# Three ways to describe an improper axis

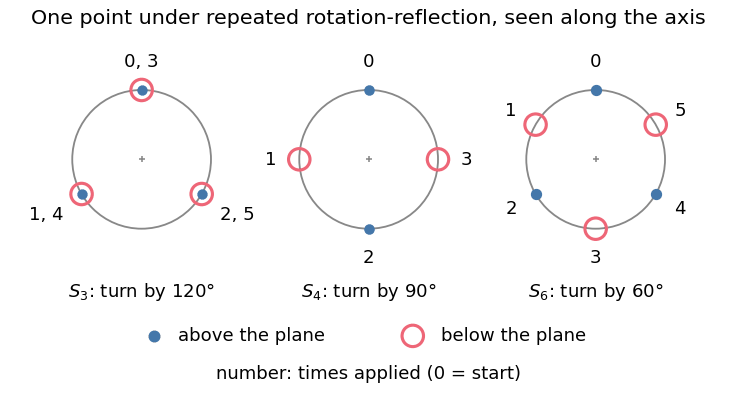

The operation $S_n$ turns a point by $360^\circ/n$ about an axis and reflects it in the plane perpendicular to that axis. Its repeated action can be described in three ways: as a rotation axis with a mirror plane, as a rotation axis with an inversion centre, or as a rotation-reflection that is left whole. Each description suits one panel.

Compare mark 3 with mark 0 in the two outer panels. On the left they share a site in projection, on opposite sides of the plane, so $S_3^3$ is the horizontal reflection $\sigma_h$. On the right, mark 3 lies across the centre from the start and on the other side of the plane, so $S_6^3$ is the inversion $i$. In both panels the blue dots alone trace out a threefold rotation $C_3$. The two groups therefore factorize:

$$\langle S_3\rangle=C_3\times\{1,\sigma_h\},\qquad \langle S_6\rangle=C_3\times\{1,i\}.$$

For $S_3$, the mirror description is the most useful, because it sorts orbitals at once into those even ($'$) and odd ($''$) under $\sigma_h$. For $S_6$, the inversion description does the same with the labels $g$ and $u$.

Now find the mark across the centre from the start in the middle panel, and note its colour. It identifies $S_4^2$ as a half turn, a proper rotation. No other power can supply the missing factor. To see why, count the marks in a panel and call the number $N$. The powers of $S_n$ form a cyclic group of order $N$, and for even $N$ such a group has exactly one element of order two, the power $N/2$. A mirror or an inversion has order two and is improper, while each application of $S_n$ changes the side of the plane. Such an element therefore exists only if $N/2$ is odd. The outer panels pass this test and the middle one fails.

For $S_4$, then, the operation must be kept whole. The half turn has character $+1$ in both of the representations $A$ and $B$; only $S_4$ itself, with characters $+1$ and $-1$, separates them.

The same choice matters when a rigid molecule is tested for chirality. Any improper operation makes it achiral, and for the outer two cases a search for $\sigma_h$ or $i$ is enough. For the middle case the search must include $S_4$. The four marks drawn there do have mirror planes containing the axis, but these come from the simplicity of a single set of equivalent points. A second set, pointing in another direction around the axis, can remove them and leave $S_4$ as the only reason that the molecule is achiral.